Dear colleague,

A field unwinds a cholesteric helix by gathering its twist into walls and driving the walls apart, until at a finite field none is left. I derive this for you in eight problems. Six build the theory of the lock-in transition, and two apply it to a model of your chirally doped 5CB.

My premises are these. Equilibrium is the minimum of a Landau free energy, without fluctuations. The order parameter has a constant amplitude and varies along a single coordinate $z$. The sample length $L$ tends to infinity, and the ends are free, so that the total winding of the phase can adjust. A prime means $d/dz$, $f$ is the free energy per volume, and $g=\lim L^{-1}\int_0^L f\,dz$ is its mean.

## Problem 1. The free energy of the phase

Let $\psi=Ae^{i\phi}$ be a complex order parameter whose free energy is invariant under $\psi\to e^{2\pi i/n}\psi$, with $n$ a positive integer. Take

$$f_L=a|\psi|^2+b|\psi|^4+\frac J2|\psi'|^2+\frac{i\gamma}{2}\left(\psi^*\psi'-\psi\,\psi^{*\prime}\right)-\frac w2\left(\psi^n+\psi^{*n}\right),$$

with $J,w>0$. The term in $\gamma$, linear in the gradient, is the Lifshitz invariant. It changes sign under $z\to-z$ at fixed $\psi$, so I assume that this operation is not a symmetry, and I orient $z$ so that $\gamma\ge0$. Reduce $f_L$ at constant $A$ and find a first integral of the equation for $\phi$.

**Solution.** At constant amplitude $\psi'=i\phi'\psi$, so $|\psi'|^2=A^2\phi'^2$ and $\psi^*\psi'-\psi\psi^{*\prime}=2iA^2\phi'$. The last term becomes $-wA^n\cos n\phi$. Up to a constant,

$$f=\frac K2\phi'^2-\delta\,\phi'+U(\phi),\qquad U=V(1-\cos n\phi),\tag{1}$$

where $K=JA^2$, $\delta=\gamma A^2$ and $V=wA^n$.

The last two terms compete. For $V=0$ the minimum is the uniform spiral $\phi=q_0z$ with $q_0=\delta/K$. For $\delta=0$ the minima are the locked states $\phi=2\pi j/n$, with $j$ an integer, and these have $f=0$ at every $\delta$.

The Lifshitz term integrates to $-\delta[\phi(L)-\phi(0)]$. It therefore drops out of the Euler–Lagrange equation, $K\phi''=nV\sin n\phi$, although it counts when we compare solutions of different winding. Multiplying that equation by $\phi'$ and integrating gives

$$\frac K2\phi'^2=C+U=C+2{V}\sin^2\frac{n\phi}{2},\tag{2}$$

with a constant $C$.

## Problem 2. One soliton

Find the solution that joins the locked state $\phi=0$ at $z\to-\infty$ to its neighbour $\phi=2\pi/n$ at $z\to+\infty$. Find its energy per area, and the value of $\delta$ at which that energy changes sign.

**Solution.** Far away both $\phi'$ and $U$ vanish, so $C=0$. Define the length

$$\xi=\frac1n\sqrt{\frac KV}.$$

Equation (2) then reads $\phi'=(2/n\xi)\sin(n\phi/2)$, which is the same as $\frac{d}{dz}\ln\tan(n\phi/4)=1/\xi$. With the centre at $z=0$,

$$\phi=\frac4n\arctan e^{z/\xi}.\tag{3}$$

This soliton is a wall with width parameter $\xi$, across which the phase advances by $2\pi/n$.

For $C=0$ the gradient and potential energies are equal at each point. Together they cost

$$\sigma=\int K\phi'^2\,dz=2\sqrt{KV}\int_0^{2\pi/n}\sin\frac{n\phi}{2}\,d\phi=\frac{8\sqrt{KV}}{n}.$$

The Lifshitz term adds $-2\pi\delta/n$, whatever the shape of the wall. The net energy per area is thus

$$\sigma-\frac{2\pi\delta}{n}=\frac{2\pi}{n}(\delta_c-\delta),\qquad \delta_c=\frac4\pi\sqrt{KV}.\tag{4}$$

The order $n$ cancels from $\delta_c$. For $\delta>\delta_c$ the locked state lowers its energy by admitting solitons.

## Problem 3. The soliton lattice

Solve (2) for $C>0$ and $\phi'>0$, and find the distance $\ell$ over which the phase advances by $2\pi/n$.

**Solution.** I write elliptic functions with the modulus $k$. The Jacobi amplitude $u=\operatorname{am}(\zeta,k)$ is the inverse of

$$\zeta=\int_0^u\frac{dv}{\sqrt{1-k^2\sin^2v}},$$

and the complete elliptic integrals are

$$\mathcal K(k)=\int_0^{\pi/2}\frac{dv}{\sqrt{1-k^2\sin^2v}},\qquad \mathcal E(k)=\int_0^{\pi/2}\sqrt{1-k^2\sin^2v}\,dv.$$

Substitute $u=(n\phi-\pi)/2$, so that $\sin^2(n\phi/2)=1-\sin^2u$, and set $k^2=2/(2+C/V)$, which lies between 0 and 1. Then

$$C+U=\frac{2}{k^2}\left(1-k^2\sin^2u\right)V,$$

and (2) becomes $u'=\sqrt{1-k^2\sin^2u}\,/(k\xi)$. Separating the variables gives $u=\operatorname{am}(z/k\xi,k)$, that is,

$$\phi(z)=\frac\pi n+\frac2n\operatorname{am}\!\left(\frac{z}{k\xi},k\right).\tag{5}$$

The phase advances by $2\pi/n$ when $u$ advances by $\pi$, which takes the distance

$$\ell=2k\xi\,\mathcal K(k).\tag{6}$$

The ratio of the smallest slope $\phi'$ to the largest is $\sqrt{1-k^2}$. For $k\to0$ you therefore have a uniform spiral, and for $k\to1$ a staircase of flat terraces and steps. Since $\operatorname{am}(\zeta,1)=2\arctan e^\zeta-\pi/2$, each step then takes the form (3). Equation (5) describes a lattice of solitons, with $\rho=1/\ell$ of them per unit length.

## Problem 4. The equilibrium state

Find the lowest mean free energy among all profiles $\phi(z)$, and with it the equilibrium modulus and the mean wave number $\bar q=2\pi/(n\ell)$.

**Solution.** For any $C\ge0$ define $P(\phi)=\sqrt{2(U+C)K}$. Completing the square in (1) gives, for an arbitrary profile,

$$f=\frac K2\left(\phi'-\frac PK\right)^2+(P-\delta)\,\phi'-C.\tag{7}$$

The function $P$ is periodic in $\phi$. With the substitution of Problem 3, its integral over one period is

$$W=\int_0^{2\pi/n}P\,d\phi=\frac{2\sqrt{KV}}{k}\,\frac2n\,2\mathcal E(k)=\sigma\,\frac{\mathcal E(k)}{k}.\tag{8}$$

Because $P$ grows with $C$, so does $W$, from $\sigma$ at $C=0$ to infinity.

For $\delta>\delta_c$ there is consequently a single $C>0$ with $W=2\pi\delta/n$. With this choice $P-\delta$ averages to zero over a period. The middle term of (7) then contributes $\int(P-\delta)\,d\phi$, which stays bounded as $L$ grows and drops out of $g$. The first term is not negative, so $g\ge-C$. Equality holds for $K\phi'=P$, which is the lattice (5). The equilibrium is therefore the lattice with

$$\frac{\delta}{\delta_c}=\frac{\mathcal E(k)}{k},\qquad g=-C=-\frac{2(1-k^2)V}{k^2}.\tag{9}$$

At $\delta=\delta_c$ the same argument with $C=0$ gives $g\ge0$. For smaller $\delta$, put $\lambda=\delta/\delta_c$ and use the linearity of (1) in $\delta$:

$$f_\delta=\lambda f_{\delta_c}+(1-\lambda)f_0.$$

Neither part has a negative mean, so $g\ge0$, and the locked state attains this bound. The lock-in transition thus lies at the $\delta_c$ of (4).

Finally, $\delta_c=(4/\pi)K/(n\xi)$, so (9) gives $q_0=4\mathcal E/(\pi nk\xi)$. Combining this with (6),

$$\frac{q_0}{\bar q}=\frac{4}{\pi^2}\,\mathcal K(k)\,\mathcal E(k).\tag{10}$$

## Problem 5. How the solitons disappear

Find the soliton density as the reduced distance $t=(\delta-\delta_c)/\delta_c$ tends to zero from above, and decide whether the transition is continuous.

**Solution.** By (9), $t\to0$ means $k\to1$. Put $\eta=1-k^2$ and $\Lambda=\ln(4/\sqrt\eta)$. The expansions of the elliptic integrals for small $\eta$ are

$$\mathcal K=\Lambda+O(\eta\Lambda),\qquad \mathcal E=1+\frac\eta2\left(\Lambda-\frac12\right)+O(\eta^2\Lambda).$$

With $1/k=1+\eta/2+O(\eta^2)$ they give

$$\frac{\mathcal E}{k}=1+\frac\eta2\left(\Lambda+\frac12\right)+O(\eta^2\Lambda).$$

By (6) the reduced spacing $s=\ell/\xi$ equals $2\Lambda+O(\eta\Lambda)$. Hence $\eta\simeq16e^{-s}$, where $\simeq$ means that the ratio of the two sides tends to 1. Inserting this in (9),

$$t\simeq4(s+1)\,e^{-s}.\tag{11}$$

Taking logarithms, $s$ approaches $\ln(1/t)+\ln[4(s+1)]$. The second term divided by $s$ tends to zero, so $s\simeq\ln(1/t)$ and

$$\rho\simeq\frac{1}{\xi\,\ln[\delta_c/(\delta-\delta_c)]}.\tag{12}$$

The density vanishes as an inverse logarithm.

To find the slope of $g$, differentiate the integral in (8): $dW/dC=\int(K/P)\,d\phi=\int d\phi/\phi'=\ell$. At fixed $K$ and $V$, the condition $W=2\pi\delta/n$ then gives $\ell\,dC=(2\pi/n)\,d\delta$, so that $dg/d\delta=-\bar q$. This slope tends to zero at $\delta_c$ and joins the zero slope of the locked state. The transition is continuous.

## Problem 6. The origin of the logarithm

Find the interaction energy of widely spaced solitons, and recover (11) from it.

**Solution.** Take a lattice of arbitrary spacing, without imposing (9). By (2), $K\phi'^2/2+U=K\phi'^2-C$, so the gradient and potential energies of one period add up to $W-C\ell$. Since $2\xi V=\sigma/4$,

$$C\ell=\frac{\sigma\eta s}{4k^2}=\sigma\left[\frac{\eta\Lambda}{2}+O(\eta^2\Lambda)\right].$$

Subtract this from (8), using the expansion of $\mathcal E/k$. The terms in $\eta\Lambda$ cancel and leave

$$W-C\ell-\sigma\simeq\frac{\sigma\eta}{4}\simeq4\sigma e^{-\ell/\xi}.$$

This excess energy per soliton is positive and falls with the spacing, so the solitons repel. Keeping this leading term and adding the Lifshitz energy $-\sigma(1+t)$ per soliton, we have

$$g(s)=\frac{\sigma}{\xi}\,\frac{4e^{-s}-t}{s}.$$

The derivative of $g$ is proportional to $t-4(s+1)e^{-s}$, and its zero reproduces (11). The logarithm arises because a gain linear in $t$ is balanced against a repulsion exponential in the spacing.

## Problem 7. A cholesteric in a field

Describe a nematic host with a chiral dopant by the unit director $\mathbf d=(\cos\phi,\sin\phi,0)$, with a uniform degree of order and no defect lines. Let $K_{22}$ be the twist constant, and let $p_0=2\pi/q_0$ be the zero-field pitch, the length of a full $2\pi$ turn. Apply a magnetic field $H$ along $x$, and assume that the helix axis stays along $z$. In SI units, assume a positive anisotropy $\Delta\chi=\chi_\parallel-\chi_\perp$ of the volume susceptibility, and write $B=\mu_0H$. Find the unwinding field and the pitch $p(B)$.

**Solution.** For this director $\nabla\cdot\mathbf d=0$ and $\nabla\times\mathbf d=-\phi'\mathbf d$, so the splay and bend terms of the Frank energy vanish. The twist term is

$$\frac{K_{22}}2\left(\mathbf d\cdot\nabla\times\mathbf d+q_0\right)^2=\frac{K_{22}}2(\phi'-q_0)^2.$$

I take $q_0>0$; the opposite handedness follows from $\phi\to-\phi$. The cross term $-K_{22}q_0\phi'$ is the Lifshitz invariant.

A uniform $H$ satisfies the static Maxwell equations for any $\phi(z)$, because it has no curl, while the induction has no $z$ component and does not vary with $x$ or $y$. At fixed $H$, the field adds $-\frac12(\Delta\chi B^2/\mu_0)\cos^2\phi$ to the free energy density. Since $\cos^2\phi=1-(1-\cos2\phi)/2$, the sum is (1) up to a constant, with

$$n=2,\qquad K=K_{22},\qquad \delta=K_{22}q_0,\qquad V=\frac14\frac{\Delta\chi B^2}{\mu_0}.\tag{13}$$

A soliton is now a half turn of the director between two regions aligned with the field. The pitch is $p=2\ell$, and the wall width is $\xi=\sqrt{\mu_0K_{22}/\Delta\chi}\,/B$.

When you raise the field, $\delta$ stays fixed while $\delta_c=(2B/\pi)\sqrt{K_{22}\Delta\chi/\mu_0}$ grows. The two meet at

$$B_c=\frac{\pi^2}{p_0}\sqrt{\frac{\mu_0K_{22}}{\Delta\chi}},\tag{14}$$

and above this field the equilibrium state is unwound. At $B_c$ the wall has $\xi=p_0/\pi^2$ and $\sigma=2\pi^2K_{22}/p_0$. Below it, $\delta/\delta_c=B_c/B$, so (9) and (10) give the pitch curve in parametric form:

$$\frac{B}{B_c}=\frac{k}{\mathcal E(k)},\qquad \frac{p}{p_0}=\frac{4}{\pi^2}\,\mathcal K(k)\,\mathcal E(k).\tag{15}$$

In a weak field $k\simeq\pi B/(2B_c)$. The terms in $k^2$ cancel from the product of the power series of $\mathcal K$ and $\mathcal E$, leaving $4\mathcal K\mathcal E/\pi^2=1+k^4/32+O(k^6)$. Near the threshold, (12) applies with $t=B_c/B-1$. The two ends of the curve are therefore

$$\frac{p-p_0}{p_0}\simeq\frac1{32}\left(\frac{\pi B}{2B_c}\right)^4\quad(B\to0),\qquad p\simeq\frac{2p_0}{\pi^2}\ln\frac{B_c}{B_c-B}\quad(B\to B_c).$$

For an electric field $E$ along $x$, assume an insulating linear dielectric whose relative permittivity has the anisotropy $\Delta\varepsilon>0$. The same steps hold with $\Delta\chi B^2/\mu_0$ replaced by $\varepsilon_0\Delta\varepsilon E^2$, and they give

$$E_c=\frac{\pi^2}{p_0}\sqrt{\frac{K_{22}}{\varepsilon_0\Delta\varepsilon}}.$$

## Problem 8. A model of your mixture

In place of your doped 5CB, take a model cholesteric with the assumed parameters $K_{22}$ = 4 × 10⁻¹² N, $\Delta\chi$ = 10⁻⁶ and $\Delta\varepsilon$ = 10. Assume that the dopant leaves these unchanged and sets the pitch through $1/p_0=\beta c$, with an assumed twisting power $\beta$ = 10 µm⁻¹. Let its mole fraction be $c$ = 0.5 %. The resulting numbers belong to this model and are not properties of 5CB.

(a) Find the thresholds and the wall parameters. (b) Follow the pitch towards the threshold. (c) For a second sample with the same $p_0$ but unknown material constants, evaluate a made-up reading of $p$ = 24 µm at $B$ = 1.2 T.

**Solution.** (a) The zero-field pitch is 20 µm. Equation (14) gives $B_c$ = 1.11 T, and the electric threshold is $E_c$ = 0.105 V/µm. Both are proportional to $1/p_0$, so doubling the dopant fraction doubles them. At the threshold a wall has $\xi$ = 2.03 µm and $\sigma$ = 3.95 × 10⁻⁶ J/m².

(b) For each field, solve the first of equations (15) for $k$ and insert it in the second and in (6).

| $B/B_c$ | $B$ (T) | $k$ | $p$ (µm) | $\ell/\xi$ |
|---|---|---|---|---|
| 0.500 | 0.553 | 0.68350 | 20.2 | 2.50 |
| 0.800 | 0.885 | 0.91846 | 22.1 | 4.35 |
| 0.900 | 0.996 | 0.96702 | 24.2 | 5.38 |
| 0.990 | 1.095 | 0.99781 | 33.5 | 8.19 |
| 0.999 | 1.105 | 0.99983 | 43.6 | 10.76 |

At half the threshold field the pitch has grown by 1.23 %. It doubles when $1-B/B_c$ has fallen to 0.0023, and it triples at 2.4 × 10⁻⁵.

For the last row, (11) gives $\ell/\xi$ = 10.76, whereas the bare logarithm $\ln(1/t)$ gives 6.91. Even this close to the threshold the bare logarithm falls short by more than a quarter, so you should evaluate readings in this range with (15).

How much of the unwinding curve do the two limiting forms of Problem 7 capture? I plot both with the full pitch (15) for $p_0$ = 20 µm, up to $B/B_c$ = 0.999. You see that the weak-field law follows the nearly flat part of the curve but misses the steep rise just below $B_c$, while the logarithmic limit stays well below the true pitch over the whole range shown.

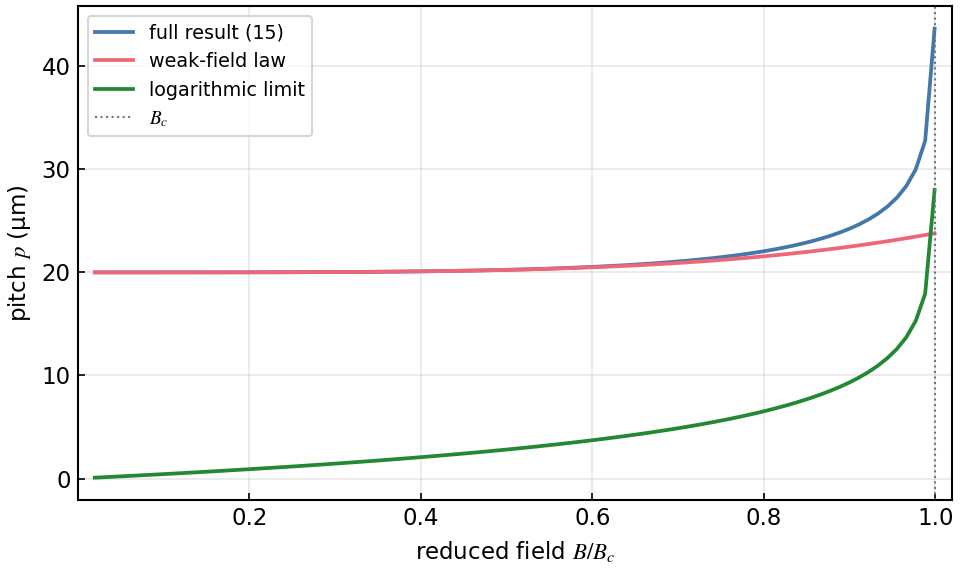

(c) The reading has $p/p_0$ = 1.20. Solving the second of equations (15) gives $k$ = 0.9640, and the first then gives $B_c=B\,\mathcal E(k)/k$ = 1.34 T. Inverting (14),

$$\frac{K_{22}}{\Delta\chi}=\frac1{\mu_0}\left(\frac{B_cp_0}{\pi^2}\right)^2,$$

which here equals 5.90 × 10⁻⁶ N. The two material constants enter (15) through this ratio. Under the premises of Problem 7, the zero-field pitch and one equilibrium pitch below the threshold thus give you the ratio $K_{22}/\Delta\chi$, the lock-in field and the whole unwinding curve.